# Huang scattering near Bragg peaks

## Statement

**Conventions.** The scattering vector is $\mathbf Q=\mathbf G+\mathbf q$, with $\mathbf G$ a reciprocal-lattice vector of the mean lattice and $\mathbf q\neq 0$ small. Phases are $e^{+i\mathbf Q\cdot\mathbf r}$, and repeated indices are summed. $I$ is the configuration average of the squared amplitude in electron units. $N$ is the number of atomic sites $\mathbf R$, $\Omega$ the volume per site, and $c$ the fraction of sites held by solutes. $f$ and $f_s$ are the real scattering factors of host and solute at $\mathbf Q$.

**Premises.**

1. Scattering is kinematic, and displacements are static. The crystal is a large periodic block, and $\mathbf q$ is one of its allowed wavevectors.
2. Sites are occupied independently, displacements of different solutes add, and $I$ is kept to first order in $c$.
3. $e^{i\mathbf G\cdot\mathbf R}=1$ at every site. In diamond-structure silicon the second sublattice is shifted by $\tfrac a4(1,1,1)$, so (400) gives it the phase $e^{2\pi i}=1$.
4. A solute at the origin displaces site $\mathbf R$ by $\mathbf u(\mathbf R)$, with $\mathbf u(0)=0$ by site symmetry and $|\mathbf u|$ falling as $R^{-2}$. The sum $\mathbf U(\mathbf q)=\sum_{\mathbf R}\mathbf u(\mathbf R)e^{i\mathbf q\cdot\mathbf R}$ expands in homogeneous ratios of polynomials in $\mathbf q$ of degrees $-1,0,1,\dots$. Linear elasticity with stiffness $C_{iklj}$ and force dipole $P_{jk}=\sum F_jx_k$ gives the leading term.

**Results.** Let $g$ be the inverse of the matrix $C_{iklj}q_kq_l$. To leading order in $q$,

$$I=Nc\,f^2\left|\frac{G_i\,g_{ij}(\mathbf q)\,P_{jk}\,q_k}{\Omega}\right|^2\propto\frac1{q^2}\quad\text{along a fixed direction.}\tag{1}$$

For $P_{jk}=P\delta_{jk}$ in an isotropic medium, with $\Delta V_\infty=P/C_{11}$ and $v=\Delta V_\infty/\Omega$,

$$\frac{I}{Ncf^2}=v^2\frac{(\mathbf G\cdot\mathbf q)^2}{q^4}+2vD\,\frac{\mathbf G\cdot\mathbf q}{q^2}+o(1/q),\tag{2}$$

$$D=1-\frac{f_s}{f}+v+W,\qquad W=\sum_{\mathbf R\ne0}\left[1-\cos(\mathbf G\cdot\mathbf u)\right]\ge0,\tag{3}$$

with $f_s/f$ taken at $\mathbf G$. The first term vanishes on the plane through $\mathbf G$ normal to $\mathbf G$. The second is odd in $\mathbf q$ and gives the sign of $v$ once the sign of $D$ is known.

For a strong isotropic centre and $\mathbf q$ along $\mathbf G\,\mathrm{sign}(v)$, the $1/q^2$ law passes into

$$\frac{\overline I}{Ncf^2}=\frac{32\pi^2|v|G}{27\,\Omega\,q^4},\qquad q_c=\sqrt{\frac{32\pi^2}{27\,\Omega|v|G}},\tag{4}$$

where the bar averages over an oscillation and $q_c$ is where this law meets the first term of (2). The law requires $q\gg q_c$ and a radius $r_0=(|v|\Omega G/2\pi q)^{1/3}$ much larger than the atomic spacing.

## Proof

**Step 1: independent solutes.** Let $n_{\mathbf t}=1$ if site $\mathbf t$ holds a solute and $0$ otherwise. Because displacements add, site $\mathbf R$ scatters with

$$f\prod_{\mathbf t}\left[1+n_{\mathbf t}b(\mathbf R-\mathbf t)\right],\qquad b(0)=\frac{f_s}{f}-1,\quad b(\mathbf r)=e^{i\mathbf Q\cdot\mathbf u(\mathbf r)}-1\ (\mathbf r\neq0).$$

Write $b=b(\mathbf R-\mathbf t)$ and $b'=b(\mathbf R'-\mathbf t)$. The average for a pair of sites is

$$\prod_{\mathbf t}\left[1-c+c(1+b)(1+b'^*)\right]=1+c\sum_{\mathbf t}(b+b'^*+bb'^*)+O(c^2).$$

Multiply by $f^2e^{i\mathbf q\cdot(\mathbf R-\mathbf R')}$ and sum over $\mathbf R,\mathbf R'$. Terms that lack $\mathbf R$ or $\mathbf R'$ vanish, since $\sum_{\mathbf R}e^{i\mathbf q\cdot\mathbf R}=0$. After summation over $\mathbf t$, the terms $b$ and $b'^*$ are of this kind. Hence

$$I=Nc\,f^2|S|^2,\qquad S=\sum_{\mathbf R}b(\mathbf R)e^{i\mathbf q\cdot\mathbf R}.\tag{5}$$

In diamond, inversion carries one sublattice into the other and changes $\mathbf u(\mathbf r)$ into $-\mathbf u(-\mathbf r)$. This replaces $S$ by $S^*$, so both sublattices give the same $|S|^2$.

**Step 2: separation of the long-range part.** Adding and subtracting the linear term gives

$$S=\frac{f_s}{f}-1+i\mathbf Q\cdot\mathbf U(\mathbf q)+\sum_{\mathbf R\neq0}\left(e^{i\mathbf Q\cdot\mathbf u}-1-i\mathbf Q\cdot\mathbf u\right)e^{i\mathbf q\cdot\mathbf R}.\tag{6}$$

Since $|e^{iy}-1-iy|\le y^2/2$, the last summand is bounded by a constant times $R^{-4}$. The sum therefore converges absolutely and tends to a constant as $q\to0$, with real part $-W$.

**Step 3: elastic field.** The force density of the dipole is $-P_{ik}\partial_k\delta(\mathbf r)$, so equilibrium reads

$$C_{iklj}\partial_k\partial_lu_j=P_{ik}\partial_k\delta(\mathbf r).$$

Under $\int d^3r\,e^{i\mathbf q\cdot\mathbf r}$, $\partial_k$ becomes $-iq_k$. Thus $-C_{iklj}q_kq_l\hat u_j=-iP_{ik}q_k$, or $\hat u_i=i\,g_{ij}P_{jk}q_k$. At small $q$ the site sum is the integral divided by $\Omega$, so to leading order

$$i\mathbf G\cdot\mathbf U=-\frac{G_ig_{ij}P_{jk}q_k}{\Omega}.\tag{7}$$

As $g\propto q^{-2}$, this grows as $1/q$ while the rest of (6) stays bounded. Inserting it in (5) proves (1).

**Step 4: isotropic dilatation centre.** With Lamé constants $\lambda,\mu$ the matrix is $\mu q^2\delta_{ij}+(\lambda+\mu)q_iq_j$. Acting on $\mathbf q$ it gives $(\lambda+2\mu)q^2\mathbf q=C_{11}q^2\mathbf q$. Hence $g\mathbf q=\mathbf q/(C_{11}q^2)$ and

$$\hat{\mathbf u}=i\Delta V_\infty\frac{\mathbf q}{q^2},\qquad \nabla\cdot\mathbf u=\Delta V_\infty\,\delta(\mathbf r),\qquad \mathbf u=\frac{\Delta V_\infty}{4\pi}\frac{\mathbf r}{r^3}.$$

The flux of $\mathbf u$ through any closed surface around the centre in the infinite medium is $\Delta V_\infty$. Equation (7) becomes $-v\,\mathbf G\cdot\mathbf q/q^2$, which gives the first term of (2) and its nodal plane.

A finite body with a free surface changes volume by a different amount, $\Delta V$. Integrating $\partial_l(\sigma_{il}x_k)$ over it gives zero, so $\int\sigma_{ik}\,d^3r=P_{ik}$. For a cubic or isotropic body one third of the trace is $K\Delta V=P$, with $K=(C_{11}+2C_{12})/3$. Therefore

$$\Delta V=\frac PK,\qquad \Delta V_\infty=\frac{K}{C_{11}}\,\Delta V.\tag{8}$$

**Step 5: odd term.** As $\mathbf u$ is real, $\mathbf U(-\mathbf q)=\mathbf U(\mathbf q)^*$. Terms of odd degree are thus imaginary and terms of even degree real. The real part of $i\mathbf Q\cdot\mathbf U$ is then

$$-v\frac{(\mathbf G+\mathbf q)\cdot\mathbf q}{q^2}+O(q)=-v\frac{\mathbf G\cdot\mathbf q}{q^2}-v+O(q).$$

With (6), $\mathrm{Re}\,S=-v\,\mathbf G\cdot\mathbf q/q^2-D+o(1)$, while $\mathrm{Im}\,S$ stays bounded. Squaring proves (2) and (3).

**Step 6: strong centre.** Put $\kappa=|v|\Omega G/4\pi$. For $\mathbf q$ along $\mathbf G\,\mathrm{sign}(v)$ and $\theta$ measured from $\mathbf q$, $\mathbf G\cdot\mathbf u=\kappa\cos\theta/r^2$. The total phase is $w\cos\theta$ with $w=qr+\kappa/r^2$. Replacing the sum by an integral and integrating over angles gives

$$S=\frac{4\pi}{\Omega}\int_0^\infty r^2\left[\frac{\sin w}{w}-\frac{\sin qr}{qr}\right]dr,$$

understood with a factor $e^{-\epsilon r}$, $\epsilon\to0^+$. The second term then integrates to zero. The phase $w$ is stationary at $r_0=(2\kappa/q)^{1/3}$. With $r=r_0x$ and $w_0=\tfrac32qr_0$, $w=w_0(2x+x^{-2})/3$, whose second derivative at $x=1$ is $2w_0$. For $w_0\gg1$ the stationary-phase theorem gives

$$S=\frac{4\pi r_0^3}{\Omega}\,\frac{\sqrt\pi}{w_0^{3/2}}\,\sin\!\left(w_0+\tfrac\pi4\right).$$

Since $w_0^3=\tfrac{27}{4}\kappa q^2$, replacing $\sin^2$ by its mean $\tfrac12$ gives $\overline{S^2}=128\pi^3\kappa/(27\Omega^2q^4)$, which is (4). Equating it to $v^2G^2/q^2$ gives $q_c$. $\square$

## Illustration: boron-doped silicon near (400)

The model takes the compiled silicon stiffnesses (Oses 2018) $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. Its assumed parameters are a lattice constant of 5.4 Å, a free-surface volume change $\Delta V=$ −15 Å$^3$ per boron atom, and $f_s/f=$ 0.2. The boron density is 10¹⁹ cm$^{-3}$, and $q=$ 0.05 Å$^{-1}$ along [100].

The cubic site symmetry makes $P_{jk}=P\delta_{jk}$. For $\mathbf q$ along [100], $C_{iklj}q_kq_l$ is diagonal with first element $C_{11}q^2$, so (2) holds there with $v=P/(C_{11}\Omega)$.

| Quantity | Value |
|---|---|
| $\Omega=a^3/8$ | 19.7 Å$^3$ |
| $c$ | 1.97 × 10⁻⁴ |
| $G=8\pi/a$ | 4.65 Å$^{-1}$ |
| $K$ | 97.8 GPa |
| $P=K\Delta V$ | −9.16 eV |
| $v$ | −0.450 |
| $I/(Ncf^2)=(vG/q)^2$ | 1760 |
| $I/(Nf^2)$ | 0.346 |

For $\mathbf q$ of the same length along [110], $\mathbf q$ is an eigenvector of the elastic matrix with stiffness $C_L=(C_{11}+C_{12}+2C_{44})/2$. The leading intensity is $\tfrac12(C_{11}/C_L)^2=$ 0.363 times that along [100]. For $q_x=0$ the elastic matrix does not couple $x$ to $y$ or $z$, so the nodal plane of (400) persists in the cubic crystal.

The plot below shows the leading intensity near (400) as $\mathbf q$ turns from [100] to [010] at fixed length, for the silicon stiffnesses above and for an isotropic medium with the same $v$. The two curves nearly coincide close to [100], but the cubic one is clearly lower at [110], where it has fallen to 0.363 of its [100] value. Both vanish at [010], which lies in the nodal plane.

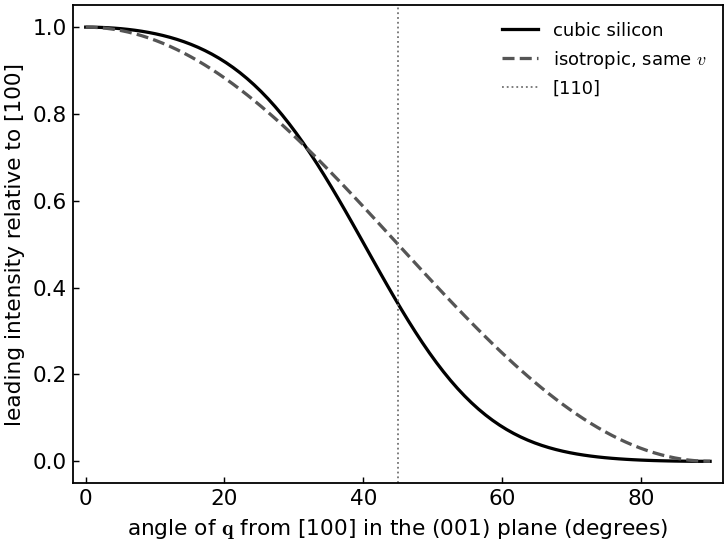

Because $W\ge0$, $D$ is at least $1-f_s/f+v=$ 0.350, which is positive. With $v<0$, the odd term makes the low-angle side ($\mathbf G\cdot\mathbf q<0$) the brighter one. The ratio of odd to even term has magnitude $2Dq/(|v|G)$, here at least 1.67 percent.

An isotropic centre with the same $v$ would have $q_c=$ 0.533 Å$^{-1}$, above the chosen $q$. At $q_c$ the radius $r_0=$ 2.31 Å is already smaller than the nearest-neighbour distance $a\sqrt3/4=$ 2.34 Å, and it shrinks as $q$ grows. The conditions for the $q^{-4}$ law are therefore not met by an isolated boron atom in this model. At the chosen $q$, the leading Huang intensity along [100] is 1760 $f^2$ per boron atom.